## Does the channelled tail of an As implant rise or fall towards its end?

I am modelling a 100 keV As implant along ⟨110⟩ in Si. For the channelled ions I take a stopping power $k\sqrt{E}$ and a dechannelling probability per unit length $B/\sqrt{E}$, and I let an ion stop close to where it leaves its channel. I expected an exponential tail. What depth profile do these assumptions give, and what decides whether the density climbs or drops towards the maximum range?

---

## Answer

The profile is a power of the distance left to the maximum range. With

$$R=\frac{2\sqrt{E_0}}{k},\qquad p=\frac{2B}{k},$$

the fraction still channelled at depth $z$ and the density of stopped ions are

$$F(z)=\left(1-\frac zR\right)^{p},\qquad n(z)=\frac pR\left(1-\frac zR\right)^{p-1},\qquad 0\le z<R .$$

The density rises towards $R$ if $p<1$, is flat if $p=1$, and falls if $p>1$. The derivation follows.

### Premises and conventions

Depth $z$ is measured from the surface along the channel axis, $E$ is the kinetic energy of an ion, and $E_0$ is its value at $z=0$. Both $F$ and $n$ are counted per ion that is channelled at $z=0$, so $F(0)=1$ and $n$ has the unit of an inverse length.

1. **Slowing down.** A channelled ion moves along the axis and loses energy continuously, without straggling:
$$\frac{dE}{dz}=-k\sqrt E .$$
2. **Dechannelling.** An ion that is still channelled with energy $E$ leaves its channel within the next $dz$ with probability $B\,dz/\sqrt E$. It does not return to a channel.
3. **Stopping after dechannelling.** A dechannelled ion comes to rest at the depth where it left the channel. A later section replaces this premise by a finite further travel.
4. **Constant coefficients.** $k$ and $B$ are positive and depend on neither energy, depth nor dose.

Both $k$ and $B$ have the unit of the square root of an energy divided by a length. Their ratio is therefore a pure number, and $\sqrt{E_0}/k$ is a length.

### Step 1: energy as a function of depth

For $E>0$ the chain rule gives

$$\frac{d\sqrt E}{dz}=\frac{1}{2\sqrt E}\frac{dE}{dz}=-\frac k2 .$$

The square root of the energy thus falls linearly with depth. Integration from the surface gives

$$\sqrt{E(z)}=\sqrt{E_0}-\frac{kz}{2}=\sqrt{E_0}\left(1-\frac zR\right),\qquad R=\frac{2\sqrt{E_0}}{k}.$$

The energy reaches zero at $z=R$, so $R$ is the range of an ion that never dechannels. Squaring gives

$$E(z)=E_0\left(1-\frac zR\right)^2 .$$

### Step 2: the surviving fraction

Of the fraction $F(z)$ that is channelled at $z$, a share $B\,dz/\sqrt{E(z)}$ is lost in the next $dz$. Hence

$$\frac{dF}{dz}=-\frac{B}{\sqrt{E(z)}}\,F=-\frac{B}{\sqrt{E_0}}\,\frac{F}{1-z/R}.$$

Dividing by $F$ and integrating from $0$ to $z$ gives

$$\ln F(z)=-\frac{B}{\sqrt{E_0}}\int_0^z\frac{dz'}{1-z'/R}
=\frac{BR}{\sqrt{E_0}}\,\ln\left(1-\frac zR\right).$$

The prefactor is the exponent, and inserting $R$ removes the energy from it:

$$p=\frac{BR}{\sqrt{E_0}}=\frac{B}{\sqrt{E_0}}\,\frac{2\sqrt{E_0}}{k}=\frac{2B}{k}.$$

Exponentiation yields $F(z)=(1-z/R)^p$. Since $p>0$, $F$ tends to zero as $z\to R$. Every ion therefore dechannels before $R$, and no separate peak of undeflected ions is left at $z=R$.

The same result follows with energy as the variable. Dividing the loss rate per length by the stopping power gives

$$\frac{dF}{dE}=\frac{B}{k}\frac FE\quad\Rightarrow\quad F=\left(\frac{E}{E_0}\right)^{B/k},$$

and $E/E_0=(1-z/R)^2$ turns the exponent $B/k$ into $2B/k$.

### Step 3: the stopped density

By premise 3, the ions that come to rest between $z$ and $z+dz$ are those that dechannel there. Their number per initially channelled ion is $F(z)-F(z+dz)$, so

$$n(z)=-\frac{dF}{dz}=\frac pR\left(1-\frac zR\right)^{p-1}.$$

Its integral from $0$ to $R$ is $F(0)-F(R)=1$, so each initially channelled ion is counted once.

### Step 4: rise or fall

The logarithmic derivative of the density is

$$\frac{1}{n}\frac{dn}{dz}=\frac{1-p}{R-z}.$$

Because $R-z>0$ inside the range, its sign is the sign of $1-p$:

| Condition | Equivalent | Density towards $R$ |
|---|---|---|
| $p<1$ | $B<k/2$ | rises without bound |
| $p=1$ | $B=k/2$ | constant, $1/R$ |
| $p>1$ | $B>k/2$ | falls to zero |

The rise for $p<1$ holds a finite number of ions: the fraction that stops within a distance $\delta$ of $R$ is $F(R-\delta)=(\delta/R)^p$, which vanishes with $\delta$.

Two factors compete here. The density is the product of the number of survivors, which falls as $(1-z/R)^p$, and the dechannelling probability per length, which grows as $(1-z/R)^{-1}$ because the ions slow down. At $p=1$ the two changes cancel.

Step 4 is illustrated here by the scaled density $R\,n$ against $z/R$, with $p$ held at 1/2, 1, 3/2 and 5/2. The curve for $p=1/2$ climbs with depth, the one for $p=1$ is flat, and the other two fall. The plot stops short of $z=R$, where the density for $p=1/2$ grows without bound.

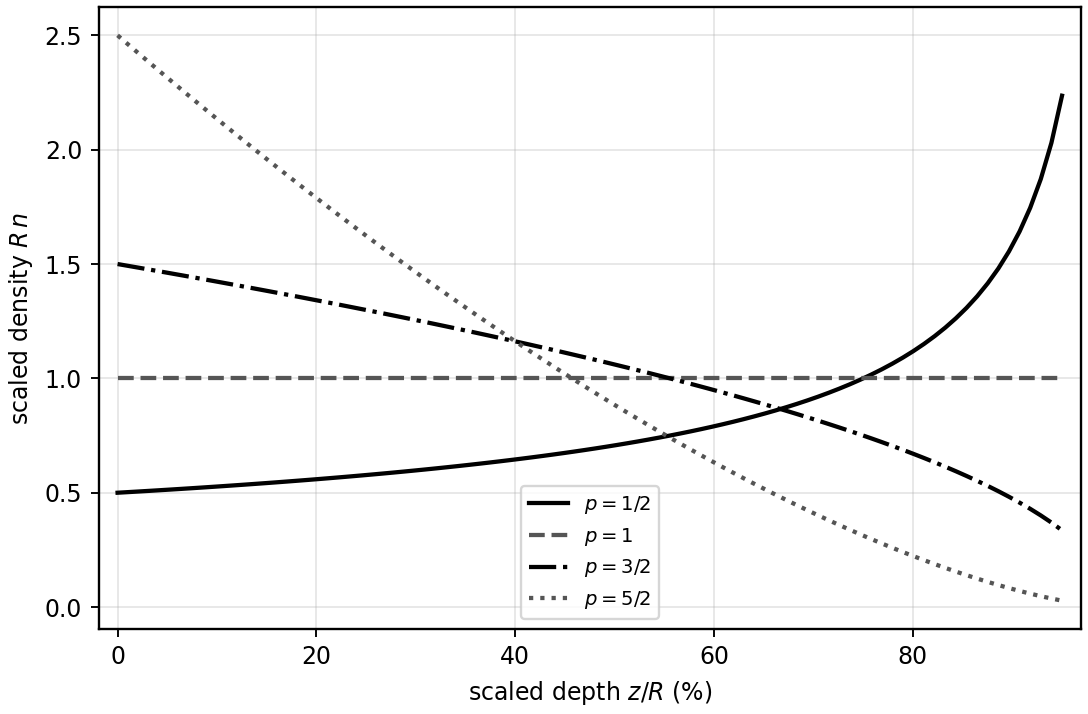

The criterion can also be put in lengths. Let $\lambda_0=\sqrt{E_0}/B$ be the inverse of the dechannelling probability per length at the surface. Then

$$p=\frac{R}{\lambda_0},$$

and the density rises towards $R$ when $\lambda_0$ exceeds $R$.

### Why a power and not an exponential

The answer is plain in time. Take non-relativistic ions of mass $m$ and speed $v$, so that $\sqrt E=v\sqrt{m/2}$. The stopping power is the retarding force, which gives

$$\frac{dv}{dt}=-\frac{k\sqrt E}{m}=-\gamma v,\qquad \gamma=\frac{k}{\sqrt{2m}} .$$

The dechannelling probability per unit time is the probability per length times the speed:

$$\Gamma=\frac{B}{\sqrt E}\,v=B\sqrt{\frac2m}.$$

It does not depend on the speed. Speed and surviving fraction therefore both decay exponentially in time, $v=v_0e^{-\gamma t}$ and $F=e^{-\Gamma t}$. Step 1 gives $v/v_0=1-z/R$, and eliminating $t$ leaves

$$F=\left(\frac{v}{v_0}\right)^{\Gamma/\gamma}=\left(1-\frac zR\right)^{\Gamma/\gamma},\qquad \frac{\Gamma}{\gamma}=\frac{2B}{k}=p .$$

The exponent is thus the dechannelling rate divided by the damping rate of the speed.

The exponential in depth returns when slowing down is switched off. Hold $\lambda_0$ fixed and let $k\to0$. Then $R=p\lambda_0$ grows without bound, and

$$F=\left(1-\frac{z}{p\lambda_0}\right)^p\longrightarrow e^{-z/\lambda_0}.$$

At finite $k$ and $p>1$, the local decay length of the density is

$$L(z)=\frac{n}{|dn/dz|}=\frac{R-z}{p-1}.$$

It shrinks linearly with depth, so the profile bends downwards on a plot of $\ln n$ against $z$. On a plot of $\ln n$ against $\ln(R-z)$ it is a straight line of slope $p-1$.

### Depth statistics and energy scaling

Since $F(z)$ is the probability of stopping deeper than $z$, the mean depth is its integral:

$$\langle z\rangle=\int_0^R F\,dz=\frac{R}{p+1}.$$

Integration by parts gives the second moment in the same way:

$$\langle z^2\rangle=\int_0^R 2zF\,dz=\frac{2R^2}{(p+1)(p+2)} .$$

Subtracting $\langle z\rangle^2$ gives the standard deviation

$$\sigma=\frac{R}{p+1}\sqrt{\frac{p}{p+2}} .$$

The median follows from $F=1/2$ and is $z_{1/2}=R\,(1-2^{-1/p})$.

The exponent does not contain $E_0$, while $R$ is proportional to $\sqrt{E_0}$. With the same $k$ and $B$, a change of implant energy therefore stretches the depth axis and leaves $R\,n$ unchanged as a function of $z/R$. In this model a rising tail cannot be turned into a falling one by changing the energy.

### What if a dechannelled ion travels further?

Replace premise 3 by this one: an ion that dechannels with energy $E$ advances a further depth

$$\ell(E)=\ell_0\sqrt{E/E_0},\qquad 0\le\ell_0<R,$$

and then stops. With $s=\ell_0/R$ and the energy of step 1, an ion that dechannels at $z$ comes to rest at

$$x=z+s(R-z),\qquad\text{so that}\qquad R-x=(1-s)(R-z).$$

The stopping depth $x$ increases with $z$, so the ions that stop beyond $x$ are those that dechannel beyond $z$. Their fraction is $F(z)$. Expressed in $x$ and differentiated, this gives the new density

$$n_s(x)=\frac{p}{(1-s)R}\left(\frac{R-x}{(1-s)R}\right)^{p-1}=(1-s)^{-p}\,n(x),\qquad \ell_0\le x<R,$$

and zero for $x<\ell_0$. The exponent $p-1$ and the end point $R$ survive. The further travel empties the first $\ell_0$ of depth and multiplies the rest of the tail by the constant $(1-s)^{-p}$.

### If the laws hold down to a lowest energy

The value $F(z)$ uses the two laws between $E_0$ and $E(z)$ and nowhere below. If they hold for $E\ge E_c$, then $F$ and $n$, with premise 3, keep their form for

$$z\le R\left(1-\sqrt{E_c/E_0}\right).$$

In that case $R$ is the parameter $2\sqrt{E_0}/k$ of the formula, and the moments above, which need the whole interval up to $R$, no longer follow.

### Numerical illustration: 100 keV As along ⟨110⟩ in Si

The implanted dose is $\Phi=$ 10¹³ cm⁻², and the ion mass is 74.92 amu. The remaining inputs are assumed model parameters:

- channelled stopping power at $E_0$: 0.2 keV/nm
- dechannelling length at the surface, $\lambda_0$: 400 nm
- fraction $f$ of the dose that is channelled at $z=0$: 0.5
- further travel $\ell_0$ of an ion dechannelled at $E_0$: 60 nm, used in the last check below

The numbers that follow are therefore results of the model, not measured properties of As in Si.

The coefficients are $k=$ 0.0200 keV$^{1/2}$/nm and $B=$ 0.0250 keV$^{1/2}$/nm. They give

- $R=2\sqrt{E_0}/k=$ 1000 nm
- $p=2B/k=$ 2.50

Since $p>1$, the density falls towards $R$. In time, the speed decays with $1/\gamma=$ 1.97 ps and the channelled population with $1/\Gamma=$ 0.788 ps. The ratio of these times is $p$.

The concentration of stopped, initially channelled ions is $C(z)=f\Phi\,n(z)$. With premise 3 it starts at $C(0)=$ 1.25 × 10¹⁷ cm⁻³ and continues as follows:

| $z$ (nm) | $E$ (keV) | $F$ | $C$ (cm⁻³) | $L$ (nm) |
|---|---|---|---|---|
| 200 | 64 | 0.572 | 8.94 × 10¹⁶ | 533 |
| 400 | 36 | 0.279 | 5.81 × 10¹⁶ | 400 |
| 600 | 16 | 0.101 | 3.16 × 10¹⁶ | 267 |
| 800 | 4 | 0.0179 | 1.12 × 10¹⁶ | 133 |

The decay length $L$ shrinks with depth; an exponential would show the same $L$ in every row. The table uses the two laws down to 4 keV.

The mean stopping depth is 286 nm, the median 242 nm and the standard deviation 213 nm.

With the assumed further travel in place of premise 3, $s=$ 0.0600. Every concentration in the table is then multiplied by $(1-s)^{-p}=$ 1.17, while $R$, $p$ and the column $L$ stay as they are.